Poisson bounds for missing and bridging holes, and the thresholds inferred from failure counts

STATEMENT

Let the number N of photons absorbed in one contact hole be Poisson distributed with mean n. Absorption opens the hole. The hole is missing if N ≤ m = f₋n, with f₋ < 1, and it bridges to a neighbour if N ≥ M = f₊n, with f₊ > 1. The thresholds m and M are the same for every hole. With the rate function

I(f) = 1 − f + f ln f

the two failure probabilities obey

P₋ = P(N ≤ f₋n) ≤ exp[−n I(f₋)],
P₊ = P(N ≥ f₊n) ≤ exp[−n I(f₊)].

For a Gaussian of the same mean and variance, I is replaced by J(f) = (1 − f)²/2. Below the mean I > J, and above it I < J. For fixed f and growing n, the Poisson tail is therefore thinner than the Gaussian one on the missing side and fatter on the bridging side.

Read backwards, the bounds limit the thresholds. If g₋ < 1 and g₊ > 1 solve n I(g) = ln(1/P) for the respective failure probability, then

f₋ ≥ g₋ and f₊ ≤ g₊.

The thresholds themselves follow from the full tails. Define, for real x,

p(x) = nˣ e⁻ⁿ / Γ(x + 1),
F(x, n) = ∫ₙ^∞ tˣ e⁻ᵗ dt / Γ(x + 1).

Then m and M solve

F(m, n) = P₋ and 1 − F(M − 1, n) = P₊.

If k₋ missing and k₊ bridging holes are counted among K holes, small errors δk and δn shift the inferred fractions by

δf₋ ≈ +[P₋ / (n p(m + ½))] δk₋/k₋ + (√f₋ − f₋) δn/n,
δf₊ ≈ −[P₊ / (n p(M − ½))] δk₊/k₊ + (√f₊ − f₊) δn/n.

PROBLEM

The following values are made for this exercise. In a 193 nm immersion exposure each hole absorbs 10000 photons on average, and this mean has a relative standard uncertainty of 2 %. Inspection of K = 10⁹ independent holes finds

missing holes: k₋ = 234
bridging holes: k₊ = 366

Infer f₋ and f₊ with their standard errors. Decide whether the two margins, 1 − f₋ and f₊ − 1, differ.

PROOF OF THE BOUNDS

For θ ≤ 0, the factor exp[θ(N − fn)] is at least 1 whenever N ≤ fn, and it is positive otherwise. Its mean therefore bounds the lower tail. The Poisson mean of exp(θN) is exp[n(e^θ − 1)], so

P(N ≤ fn) ≤ exp[n(e^θ − 1 − θf)].

The exponent is convex in θ and is smallest at e^θ = f. For f < 1 this gives θ = ln f < 0, as required, and the exponent becomes n(f − 1 − f ln f) = −n I(f). For the upper tail the same argument runs with θ ≥ 0, and f > 1 gives θ = ln f > 0. Both bounds are proved.

To compare with the Gaussian, differentiate the difference of the rates:

d(I − J)/df = ln f + 1 − f.

This is negative for every positive f other than 1, because ln f < f − 1 there. Since I − J vanishes at f = 1, it is positive below 1 and negative above.

These rates also govern the tails themselves. Let fn be a positive integer. Each Poisson tail contains the term p(fn), and the inequality j! ≤ e √j (j/e)ʲ for j ≥ 1 gives

P ≥ p(fn) ≥ exp[−n I(f)] / (e √(fn)).

Together with the upper bound this shows that −(ln P)/n tends to I(f) as n grows at fixed f. The asymptotic form of the error function gives J(f) for the Gaussian. The order of I and J thus becomes the order of the tails in this limit.

PROOF OF THE INVERSION

Since I falls with f below 1 and rises above 1, the inequality n I(f) ≤ ln(1/P) puts f₋ at or above g₋ and f₊ at or below g₊.

For integer m, the sum of p(j) from j = 0 to m has the derivative −p(m) with respect to n, because neighbouring terms cancel. F(m, n) has the same derivative, and both equal 1 at n = 0. Hence F(m, n) = P(N ≤ m), and 1 − F(M − 1, n) = P(N ≥ M).

The integral extends these tails to real thresholds. F is the probability that a gamma variable t with density tˣe⁻ᵗ/Γ(x + 1) exceeds n. Differentiation gives

∂F/∂x = F × [mean of ln t given t > n, minus mean of ln t].

The bracket is positive, so F rises with x and each inversion has a single root.

INFERRED THRESHOLDS

The estimated failure probabilities are

P₋ = k₋/K = 2.34 × 10⁻⁷,
P₊ = k₊/K = 3.66 × 10⁻⁷.

The bounds alone give g₋ = 0.94525 and g₊ = 1.05494. Differentiating n I(g) = ln(K/k), with dI/dg = ln g, yields

δg = −[δk/k + I(g) δn] / (n ln g).

The standard errors, from the counting and mean-dose errors derived below, are 0.00055 for g₋ and 0.00056 for g₊.

The full tails give

m = 9499.7, f₋ = 0.94997,
M = 10499.7, f₊ = 1.04997.

These are real-valued estimates. Direct summation of Poisson terms confirms them: the measured P₋ lies between P(N ≤ 9499) and P(N ≤ 9500), and the measured P₊ lies between P(N ≥ 10500) and P(N ≥ 10499). Both fractions lie inside the limits g₋ and g₊.

HOW THE ERRORS CARRY THROUGH

Integration by parts gives F(x, n) − F(x − 1, n) = p(x). Centring this unit step on m gives

∂F/∂m ≈ F(m + ½, n) − F(m − ½, n) = p(m + ½).

The derivative with respect to n is −p(m). Linearising F(m, n) = P₋ gives

δm ≈ [δP₋ + p(m) δn] / p(m + ½).

The ratio p(m)/p(m + ½) equals Γ(m + 3/2) / [√n Γ(m + 1)], which tends to √(m/n) = √f₋ for large m. Since f₋ = m/n, its change is (δm − f₋ δn)/n, and the stated formula for δf₋ follows.

On the bridging side, the same steps give

δM ≈ [p(M − 1) δn − δP₊] / p(M − ½),

with p(M − 1)/p(M − ½) → √f₊. This proves the second formula. Solving the full tail equations again with slightly changed counts and mean reproduces the count coefficients within 1 % and the dose coefficients within 2 %.

For independent holes, k is binomial with variance KP(1 − P). Replacing 1 − P by 1 and KP by k gives a relative standard error of 1/√k. One hole cannot fail in both ways, so the two counts have covariance −KP₋P₊. With the same replacement their correlation is −√(P₋P₊) = −2.9 × 10⁻⁷, which is dropped here. The error of n is taken as independent of the counting errors.

Standard errors, in photons at the nominal mean:

Counting: 1.23 for the missing threshold, 1.03 for the bridging threshold.
Mean dose, as a shift of nf at fixed nominal n: 4.94 and 5.06.

Adding the variances gives

f₋ = 0.94997 ± 0.00051,
f₊ = 1.04997 ± 0.00052.

The dose error is the larger part of both. It matters far more for the absolute count m, whose dose error is √f₋ δn, or 195 photons. In the fraction f₋ most of this shift divides out.

ARE THE MARGINS EQUAL?

The difference of the margins is

A = (f₊ − 1) − (1 − f₋) = f₋ + f₊ − 2.

The same δn enters both fractions, so its coefficients must be added before squaring:

√f₋ − f₋ + √f₊ − f₊.

The two parts have opposite signs. The dose error that remains in nA is 0.12 photons, less than either counting error. The result is

nA = -0.6 ± 1.6 photons.

Its magnitude is below one standard error, so the data show no difference between the margins.

A Gaussian inversion answers otherwise. Solving ½ erfc(z/√2) = P for each side and setting f = 1 ∓ z/√n gives nA = -8.6 photons, more than four of the above standard errors from zero. A half-count correction moves the two thresholds by opposite amounts and cancels in A.

This apparent asymmetry comes from the tails. At the inferred thresholds the Gaussian probabilities are 2.82 × 10⁻⁷ for missing and 2.92 × 10⁻⁷ for bridging holes. The measured missing rate is below its Gaussian value and the measured bridging rate is above. In this Poisson model, unequal failure counts are therefore compatible with equal exposure margins.

The failure probability per hole is plotted against the distance of the threshold from the mean, with n = 10000 held fixed. The two measured rates, drawn as horizontal lines, meet their own Poisson curves at nearly the same distance, but they meet the common Gaussian curve at two clearly separate distances.

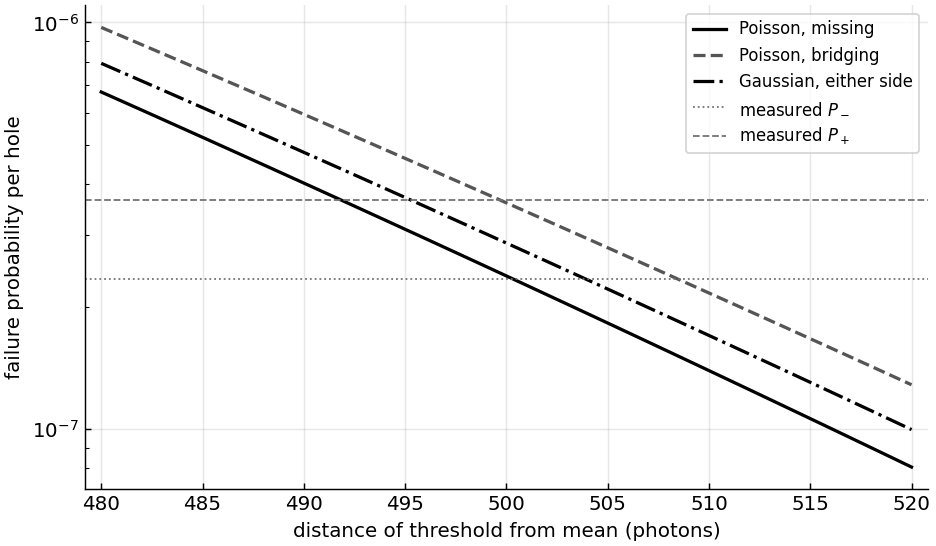

